# Can every multipole be described by n real axes, and where do the axes of methane point?

## Question

A point dipole is a strength and one direction: its potential is proportional to $(\mathbf u\cdot\nabla)(1/R)$. I would like to describe a rank-$n$ moment in the same way, by $n$ directional derivatives of $1/R$.

Can that be done for any real traceless moment, with real directions, and are the directions unique? How do I get them from the principal values of a quadrupole? And what happens for CH₄, which has four equivalent bonds although an octupole would have three directions?

## Answer

The directions exist, and as undirected axes they are unique. This is the Maxwell–Sylvester theorem. The proof below reduces it to factorising a polynomial in one complex variable.

### Premises and statement

Use SI units. Real static charges $q_\alpha$ sit in vacuum at positions $\mathbf r_\alpha$, measured from a fixed origin. The field point $\mathbf R=(X,Y,Z)$ has $R>r_\alpha$ for every charge. The Legendre expansion of Coulomb's law gives $\phi=\sum_n\phi_n$, with

$$\phi_n=\frac{H_n(\mathbf R)}{4\pi\varepsilon_0R^{2n+1}},\qquad H_n=\sum_\alpha q_\alpha r_\alpha^nR^nP_n(\cos\theta_\alpha),\tag{1}$$

where $\theta_\alpha$ is the angle between $\mathbf r_\alpha$ and $\mathbf R$. Since $P_n$ has the parity of $n$, each term is a polynomial in $\mathbf r_\alpha\cdot\mathbf R$ and $r_\alpha^2R^2$. Hence $H_n$ is a real homogeneous polynomial of degree $n$ in $X,Y,Z$.

Define the moment as the symmetric tensor $\xi$ in $H_n=\xi_{i_1\dots i_n}R_{i_1}\cdots R_{i_n}$, with repeated indices summed. Writing $\Theta$ for rank 2 and $\Omega$ for rank 3, this convention gives

$$\Theta_{ij}=\tfrac12\sum_\alpha q_\alpha\left(3r_{\alpha i}r_{\alpha j}-r_\alpha^2\delta_{ij}\right),\qquad \Omega_{xyz}=\tfrac52\sum_\alpha q_\alpha x_\alpha y_\alpha z_\alpha .$$

The Laplacian of $H_n$ contracts two indices of $\xi$, so $\xi$ is traceless precisely when $H_n$ is harmonic.

**Theorem.** For any nonzero real symmetric traceless moment of rank $n\ge1$ there are real unit vectors $\mathbf u_1,\dots,\mathbf u_n$, the poles, and a real strength $\lambda$ such that

$$\phi_n=\frac{\lambda}{4\pi\varepsilon_0}\,\frac{(-1)^n}{(2n-1)!!}\,(\mathbf u_1\cdot\nabla)\cdots(\mathbf u_n\cdot\nabla)\frac1R .\tag{2}$$

They are unique up to reordering the poles and reversing any of them, each reversal changing the sign of $\lambda$.

### Step 1: two facts about harmonic polynomials

Let $F$ be a homogeneous polynomial of degree $m$. The product rule, $\nabla^2R^s=s(s+1)R^{s-2}$ and Euler's relation $\mathbf R\cdot\nabla F=mF$ give

$$\nabla^2(R^sF)=s(s+2m+1)R^{s-2}F+R^s\nabla^2F.\tag{3}$$

**Fact A.** $F/R^{2m+1}$ is harmonic for $R>0$ if and only if $F$ is harmonic. This follows from $s=-(2m+1)$, which removes the first term on the right.

Each $\phi_n$ is a term of the Taylor expansion of Coulomb's law in the $\mathbf r_\alpha$. It is therefore a combination of derivatives of $1/R$, and is harmonic. By Fact A, the moments defined by (1) are traceless.

**Fact B.** A homogeneous harmonic polynomial divisible by $R^2=X^2+Y^2+Z^2$ is zero.

Suppose it were nonzero, and write it as $R^{2k}F$ with $k\ge1$ and $F$ not divisible by $R^2$. Then (3) gives

$$2k(2k+2m+1)F=-R^2\nabla^2F.$$

The factor on the left is positive, so $F$ is divisible by $R^2$, a contradiction.

### Step 2: carry out the derivatives

Define $K_n$ by

$$\frac{(-1)^n}{(2n-1)!!}\prod_{k=1}^n(\mathbf u_k\cdot\nabla)\frac1R=\frac{K_n}{R^{2n+1}},\qquad K_0=1.$$

Applying $-(\mathbf u_{n+1}\cdot\nabla)/(2n+1)$ to both sides gives

$$K_{n+1}=(\mathbf u_{n+1}\cdot\mathbf R)\,K_n-\frac{R^2}{2n+1}\,\mathbf u_{n+1}\cdot\nabla K_n.\tag{4}$$

By induction, $K_n$ is a homogeneous polynomial of degree $n$, equal to $\prod_k(\mathbf u_k\cdot\mathbf R)$ plus a multiple of $R^2$. By Fact A it is harmonic.

Equation (2) says $H_n=\lambda K_n$, which implies

$$H_n=\lambda\prod_{k=1}^n(\mathbf u_k\cdot\mathbf R)+R^2G\tag{5}$$

for some polynomial $G$. Conversely, if (5) holds, $H_n-\lambda K_n$ is harmonic and divisible by $R^2$, so it vanishes by Fact B. Thus (2) and (5) are equivalent.

### Step 3: remove the multiple of $R^2$

Evaluate the polynomials on the complex vectors

$$\mathbf N(\zeta)=\left(1-\zeta^2,\ i(1+\zeta^2),\ -2\zeta\right).$$

Dot products are taken without complex conjugation, so $\mathbf N\cdot\mathbf N=-4\zeta^2+4\zeta^2=0$. Every multiple of $R^2$ therefore vanishes on $\mathbf N(\zeta)$.

The converse holds too. Let a homogeneous $F$ vanish on $\mathbf N(\zeta)$ for all $\zeta$, and divide it by $R^2$ as a polynomial in $Z$:

$$F=R^2G+A(X,Y)+Z\,B(X,Y).$$

The vectors $\mathbf N(\zeta)$ and $\mathbf N(-\zeta)$ have the same $X,Y$ and opposite $Z$, so $A$ and $B$ vanish separately on them. Both are homogeneous and vanish for infinitely many ratios $Y/X$, so both are zero.

Consequently (5) is equivalent to

$$p(\zeta)\equiv H_n(\mathbf N(\zeta))=\lambda\prod_{k=1}^n\mathbf u_k\cdot\mathbf N(\zeta).\tag{6}$$

The polynomial $p$ has degree at most $2n$. It is not identically zero, for then $H_n$ would be divisible by $R^2$ and would vanish by Fact B.

### Step 4: the roots come in pairs

Let a bar denote complex conjugation. Substitution shows that $\overline{\mathbf N(\zeta)}=-\bar\zeta^{\,2}\,\mathbf N(-1/\bar\zeta)$. Because $H_n$ is real and homogeneous,

$$\overline{p(\zeta)}=\left(-\bar\zeta^{\,2}\right)^n p(-1/\bar\zeta).\tag{7}$$

A nonzero root $a$ thus has a partner $-1/\bar a$ of the same multiplicity. The two are distinct, since equality would require $|a|^2=-1$.

For $p=\sum_jc_j\zeta^j$, equation (7) reads $\bar c_j=(-1)^{n+j}c_{2n-j}$. An $m$-fold root at zero therefore lowers the degree to $2n-m$. We count the missing roots as lying at infinity, paired with those at zero.

The fundamental theorem of algebra now gives $n$ pairs. Choosing a finite member $a_k$ from each,

$$p(\zeta)=C\prod_{k=1}^n(\zeta-a_k)(1+\bar a_k\zeta),\qquad C\ne0.\tag{8}$$

### Step 5: each pair is a real axis

To a complex number $a$ assign the real unit vector

$$\mathbf u(a)=\frac{\left(2\operatorname{Re}a,\ 2\operatorname{Im}a,\ 1-|a|^2\right)}{1+|a|^2},\qquad \mathbf u(\infty)=(0,0,-1).\tag{9}$$

This is the inverse stereographic projection, a one-to-one map onto the unit sphere, and $\mathbf u(-1/\bar a)=-\mathbf u(a)$. Multiplying out,

$$\mathbf u(a)\cdot\mathbf N(\zeta)=\frac{2\left[a-(1-|a|^2)\zeta-\bar a\zeta^2\right]}{1+|a|^2}=-\frac{2(\zeta-a)(1+\bar a\zeta)}{1+|a|^2}.\tag{10}$$

**Existence.** By (10), equation (8) has the form (6), with

$$\mathbf u_k=\mathbf u(a_k),\qquad \lambda=C\prod_{k=1}^n\left(-\frac{1+|a_k|^2}{2}\right).$$

Both $p$ and $\prod_k\mathbf u_k\cdot\mathbf N$ obey (7), so their ratio satisfies $\bar\lambda=\lambda$. This proves (2) with real poles and a real strength.

**Uniqueness.** Any representation (2) implies (6). By (10), each of its poles supplies one pair of roots of $p$, and $p$ is fixed by the moment. The axes, with their multiplicities, are therefore fixed. The remaining freedom is their order and the choice of a member in each pair, which reverses $\mathbf u_k$ and changes the sign of $\lambda$. ∎

A rank-$n$ moment is thus specified by $2n$ angles and one strength.

The operator $-d\,\mathbf u\cdot\nabla$ gives, to first order in $d$, a copy of a source displaced by $d\mathbf u/2$ minus a copy displaced by $-d\mathbf u/2$. So (2) is the $d\to0$ limit of $2^n$ charges $Q\,s_1\cdots s_n$ at $\tfrac d2\sum_ks_k\mathbf u_k$, where $s_k=\pm1$ and $Qd^n=\lambda/(2n-1)!!$ is held fixed.

### The quadrupole

Choose $\lambda>0$, reversing one pole if necessary, and let $\gamma\in[0,\pi]$ be the angle between the poles so directed. Equation (4) gives $K_2=(\mathbf u_1\cdot\mathbf R)(\mathbf u_2\cdot\mathbf R)-\tfrac13R^2\cos\gamma$, so

$$\Theta=\lambda\left[\tfrac12\left(\mathbf u_1\mathbf u_2^{\mathsf T}+\mathbf u_2\mathbf u_1^{\mathsf T}\right)-\tfrac13\cos\gamma\;\mathbb 1\right].$$

Take orthonormal vectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$ with

$$\mathbf u_{1,2}=\cos\tfrac\gamma2\,\mathbf e_1\pm\sin\tfrac\gamma2\,\mathbf e_3 .$$

The symmetrised product becomes $\cos^2\tfrac\gamma2\,\mathbf e_1\mathbf e_1^{\mathsf T}-\sin^2\tfrac\gamma2\,\mathbf e_3\mathbf e_3^{\mathsf T}$. Hence $\Theta$ is diagonal in this frame, with

$$\Theta_1=\frac\lambda6(\cos\gamma+3),\qquad\Theta_2=-\frac\lambda3\cos\gamma,\qquad\Theta_3=\frac\lambda6(\cos\gamma-3).$$

The differences $\Theta_1-\Theta_2=\lambda\cos^2\tfrac\gamma2$ and $\Theta_2-\Theta_3=\lambda\sin^2\tfrac\gamma2$ are non-negative. These are therefore the largest, middle and smallest principal values, ordered with their signs, and

$$\boxed{\ \lambda=\Theta_{\max}-\Theta_{\min},\qquad\cos\gamma=-\frac{3\,\Theta_{\rm mid}}{\Theta_{\max}-\Theta_{\min}}\ }$$

The poles lie in the plane of the axes of $\Theta_{\max}$ and $\Theta_{\min}$, and the axis of $\Theta_{\max}$ bisects the angle $\gamma$. They are perpendicular when $\Theta_{\rm mid}=0$. When two principal values coincide, $\gamma$ is $0$ or $\pi$, and both poles lie along the symmetry axis.

### Illustration: CH₄

Take a neutral charge distribution of tetrahedral symmetry $T_d$, with carbon at the origin and the three $S_4$ axes along $x,y,z$. The bonds point along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$.

The square of each $S_4$ operation reverses two coordinates. In any monomial of $H_n$, the three exponents must then be all even or all odd. This excludes a dipole. For $n=2$, the threefold rotation about a bond makes the coefficients of $X^2,Y^2,Z^2$ equal, so $H_2=0$ by Fact B. For $n=3$ one monomial survives:

$$H_3=6\,\Omega_{xyz}\,XYZ,\qquad p(\zeta)=-12i\,\Omega_{xyz}\,\zeta(1-\zeta^4).$$

For $\Omega_{xyz}\neq0$ the root pairs are $(1,-1)$, $(i,-i)$ and $(0,\infty)$. By (9) they are the $x$, $y$ and $z$ axes: **three orthogonal poles along the $S_4$ axes**. With the poles directed along the positive axes, (5) gives $\lambda=6\Omega_{xyz}$, and

$$\phi_3=-\frac{\lambda}{15}\,\frac{1}{4\pi\varepsilon_0}\,\frac{\partial^3}{\partial X\,\partial Y\,\partial Z}\frac1R=\frac{\lambda\,XYZ}{4\pi\varepsilon_0R^7}.$$

Uniqueness also explains why no pole follows a bond. A symmetry operation must permute the pole axes among themselves. A bond axis has four distinct images, so it cannot belong to a set of three.

For numbers, use a point-charge model with an assumed charge $q$ = 0.1 $e$ on each hydrogen ($e$ is the elementary charge), $-4q$ on carbon, and an assumed bond length $b$ = 1.1 Å. Each hydrogen has $xyz=b^3/(3\sqrt3)$, so

$$\Omega_{xyz}=\frac{10\,qb^3}{3\sqrt3},\qquad\lambda=\frac{20\,qb^3}{\sqrt3}.$$

The model has $\Omega_{xyz}$ = 0.256 $e\,$Å³ and $\lambda$ = 1.54 $e\,$Å³.

Place the field point on the extension of a C–H bond, at $R$ = 10 Å. There $XYZ=R^3/(3\sqrt3)$, and the three-pole formula gives $\phi_3$ = 0.4259 mV.

The other three bonds have $\cos\theta_\alpha=-1/3$, so the next term of (1) has $H_4=qb^4R^4\left[1+3P_4(-\tfrac13)\right]=\tfrac{28}{27}qb^4R^4$. It contributes $\phi_4$ = 0.0219 mV, making $\phi_3+\phi_4$ = 0.4478 mV. The direct Coulomb sum over the model's five charges,

$$\phi=\frac{q}{4\pi\varepsilon_0}\left[\frac1{R-b}+\frac{3}{\sqrt{R^2+b^2+\tfrac23Rb}}-\frac4R\right],$$

gives 0.4482 mV at the same point.

The three-pole term approaches the direct sum from below as the field point moves out along the bond, as the plot of $\phi_3/\phi$ against $R$ shows for $b$ = 1.1 Å; the charge $q$ cancels in the ratio. At $R$ = 10 Å it supplies 95.0% of the potential. The rank-4 term makes up most of the shortfall, so $(\phi_3+\phi_4)/\phi$ approaches 1 much sooner and reaches 99.9% at that distance.

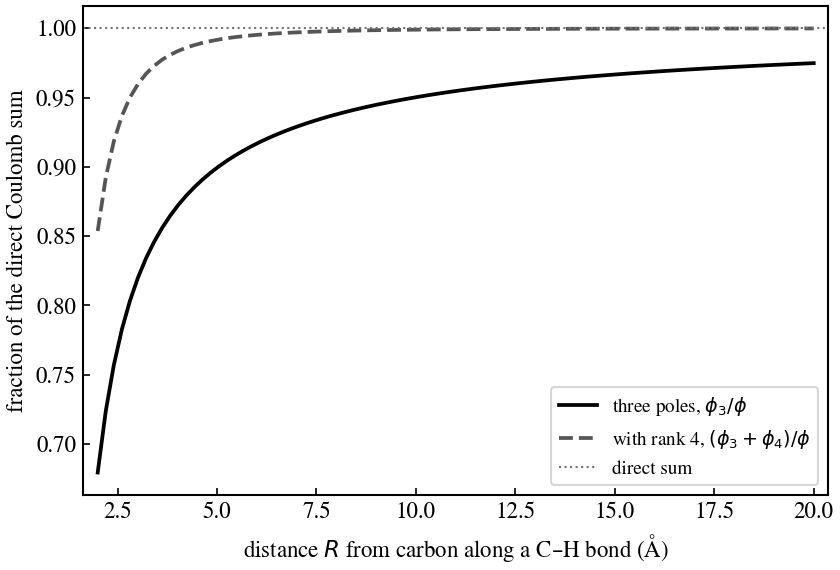

